## Shockley-Read-Hall lifetime as a function of injection

### Rate and lifetime

Consider a single level in a nondegenerate semiconductor in steady state, with no other recombination path. Let $F$ be its electron occupation, and let $\tau_{n0}$ and $\tau_{p0}$ be the inverse products of trap density and capture coefficient for electrons and holes. The densities $n_1$ and $p_1$ are the carrier densities with the Fermi level at the trap level. The net capture rates of electrons and holes are equal:

$$U=\frac{n(1-F)-n_1F}{\tau_{n0}}=\frac{pF-p_1(1-F)}{\tau_{p0}} .$$

Eliminating $F$ and using $n_1p_1=n_0p_0$ gives

$$U=\frac{np-n_0p_0}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)} .$$

The level is taken as non-trapping: the change in its charge is neglected, so $n=n_0+\delta n$ and $p=p_0+\delta n$ with $\delta n>0$. The numerator is then $\delta n\,(n_0+p_0+\delta n)$, and $\tau=\delta n/U$ becomes

$$\tau=\frac{\tau_{p0}(n_0+n_1+\delta n)+\tau_{n0}(p_0+p_1+\delta n)}{n_0+p_0+\delta n}.$$

### Dimensionless form

The formula contains three times and five densities. Measured in units of $\tau_{p0}$ and $N=n_0+p_0$, they form six independent ratios:

$$y=\frac{\tau}{\tau_{p0}},\quad r=\frac{\tau_{n0}}{\tau_{p0}},\quad x=\frac{\delta n}{N},\quad a=\frac{n_1}{N},\quad b=\frac{p_1}{N},\quad \varphi=\frac{p_0}{N}.$$

Mass action fixes $b=\varphi(1-\varphi)/a$, so $y$ depends on four numbers:

$$y=\frac{1-\varphi+a+x+r(\varphi+b+x)}{1+x}.$$

### Injection level $x$

The limits are $y_L=1-\varphi+a+r(\varphi+b)$ for $x\to0$ and $y_H=1+r$ for $x\to\infty$. With $\Delta=y_H-y_L$,

$$y=y_L+\Delta\,\frac{x}{1+x},\qquad \frac{dy}{dx}=\frac{\Delta}{(1+x)^2}.$$

The lifetime is therefore monotonic, or constant if $\Delta=0$. The leading corrections are

$$y=y_L+\Delta x-\frac{\Delta x^2}{1+x},\qquad y=y_H-\frac{\Delta}{x}+\frac{\Delta}{x(1+x)},$$

where the last term of each is the remainder. For $\Delta\neq0$, half of the change is complete at $\delta n=N$, one tenth at $N/9$ and nine tenths at $9N$.

The direction follows from inserting $b$ and factoring:

$$\Delta=\frac{(a-\varphi)\,[\,r(1-\varphi)-a\,]}{a}.$$

The lifetime rises with injection when $n_1$ lies between $p_0$ and $rn_0$, and falls when $n_1$ lies outside that interval.

### Level position $a$

Let $C=1-\varphi+x+r(\varphi+x)$. Then

$$y=\frac{1}{1+x}\left[C+a+\frac{r\varphi(1-\varphi)}{a}\right].$$

- For large $a$, $y\simeq(a+C)/(1+x)$, with the crossover at $a=C$.
- For small $a$, $y\simeq[r\varphi(1-\varphi)/a+C]/(1+x)$, with the crossover at $a=r\varphi(1-\varphi)/C$.
- The minimum lies at $a=\sqrt{r\varphi(1-\varphi)}$.

### Capture ratio $r$

Since $y$ is linear in $r$, the small-$r$ limit is $(1-\varphi+a+x)/(1+x)$, and its correction is $r(\varphi+b+x)/(1+x)$. For large $r$ these two terms exchange roles. They are equal at

$$r_\times=\frac{1-\varphi+a+x}{\varphi+b+x}.$$

### Equilibrium hole fraction $\varphi$

At fixed $a$, $r$ and $x$, the expansions about the n-type and p-type ends are

$$y=\frac{1+a+(1+r)x+\varphi(r-1+r/a)}{1+x}+O(\varphi^2),$$

$$y=\frac{a+x+r(1+x)+(1-\varphi)(1-r+r/a)}{1+x}+O\big((1-\varphi)^2\big).$$

The linear term equals the leading term in magnitude at $\varphi_\times=[1+a+(1+r)x]/|r-1+r/a|$ in the first case, and at $1-\varphi=[a+x+r(1+x)]/|1-r+r/a|$ in the second. A value above 1 means that there is no such crossing.

### An n-type 4H-SiC drift layer

Take $n_0=$ 10¹⁴ cm⁻³ at 300 K and a band gap of 3.26 eV (compiled value, Deguchi 2016), applied at this temperature. The Z₁/₂ centre is modelled as one level with degeneracy factor one. The assumed parameters are a level depth of 0.65 eV below the conduction band, effective densities of states $N_C=$ 2 × 10¹⁹ cm⁻³ and $N_V=$ 2 × 10¹⁹ cm⁻³, $\tau_{p0}=$ 10⁻⁶ s and $\tau_{n0}=$ 5 × 10⁻⁶ s. The results below belong to this model.

With $n_1=N_C e^{-\varepsilon/k_BT}$ for level depth $\varepsilon$, and $n_0p_0=N_CN_Ve^{-E_g/k_BT}$, one finds $n_1=$ 2.41 × 10⁸ cm⁻³, $a=$ 2.41 × 10⁻⁶ and $\varphi=$ 6.86 × 10⁻⁴⁵. The last value lies below the low-injection $\varphi_\times=$ 4.81 × 10⁻⁷. The lifetime rises from 1.00 × 10⁻⁶ s to 6.00 × 10⁻⁶ s, with its midpoint at $\delta n=$ 1.00 × 10¹⁴ cm⁻³. The two capture terms in the numerator are equal at $\delta n=$ 2.50 × 10¹³ cm⁻³.

| $\delta n$ (cm⁻³) | $\tau/\tau_{p0}$ | Two-term expansion |
|---|---|---|
| 10¹² | 1.0495 | 1.0500 (low) |
| 10¹³ | 1.4545 | 1.5000 (low) |
| 10¹⁴ | 3.5000 | – |
| 10¹⁵ | 5.5455 | 5.5000 (high) |
| 10¹⁶ | 5.9505 | 5.9500 (high) |

If the level depth is varied with the other parameters fixed, the low-injection crossovers in $a$ lie at depths of 0.316 eV and 2.90 eV. The injection dependence changes sign at 0.274 eV, where $n_1=rn_0$, and at 2.94 eV, where $n_1=p_0$. The assumed level lies between these two depths, so its lifetime increases with injection.

The low-injection lifetime is compared with the lifetime at $\delta n=$ 10¹⁴ cm⁻³ and with the high-injection limit as the level depth varies, for $n_0=$ 10¹⁴ cm⁻³, $T=$ 300 K, $\tau_{p0}=$ 10⁻⁶ s, $\tau_{n0}=$ 5 × 10⁻⁶ s and the band parameters above. All three curves meet at the two marked depths, where the lifetime does not depend on injection. Between them the low-injection curve is the lowest of the three, and outside them it is the highest.

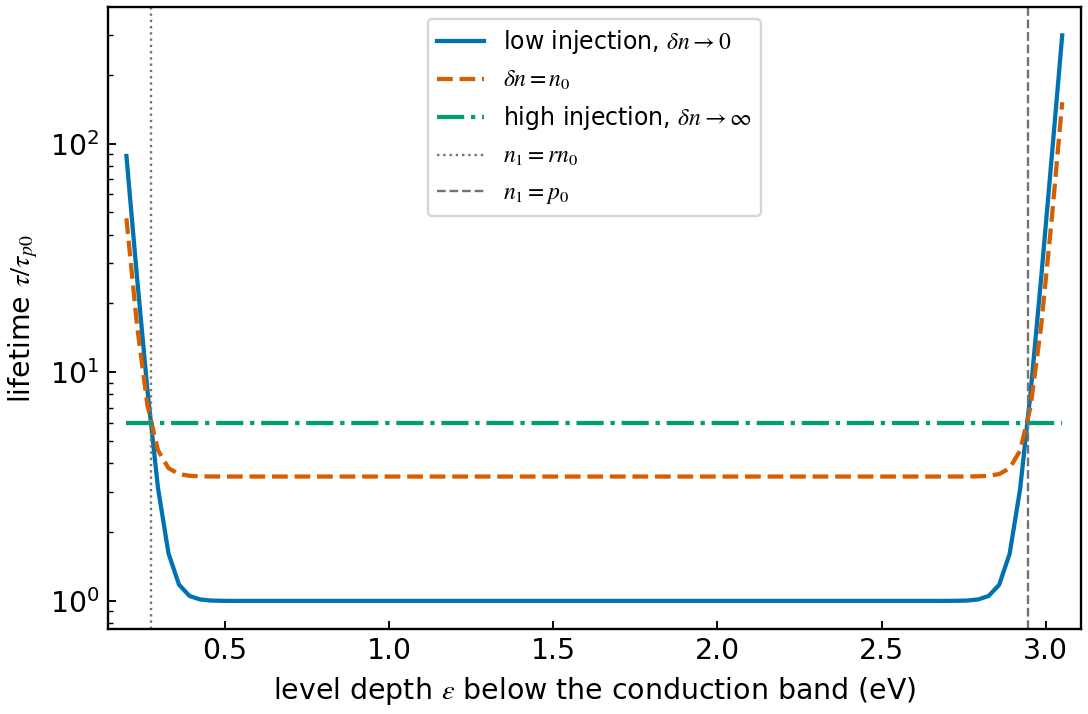

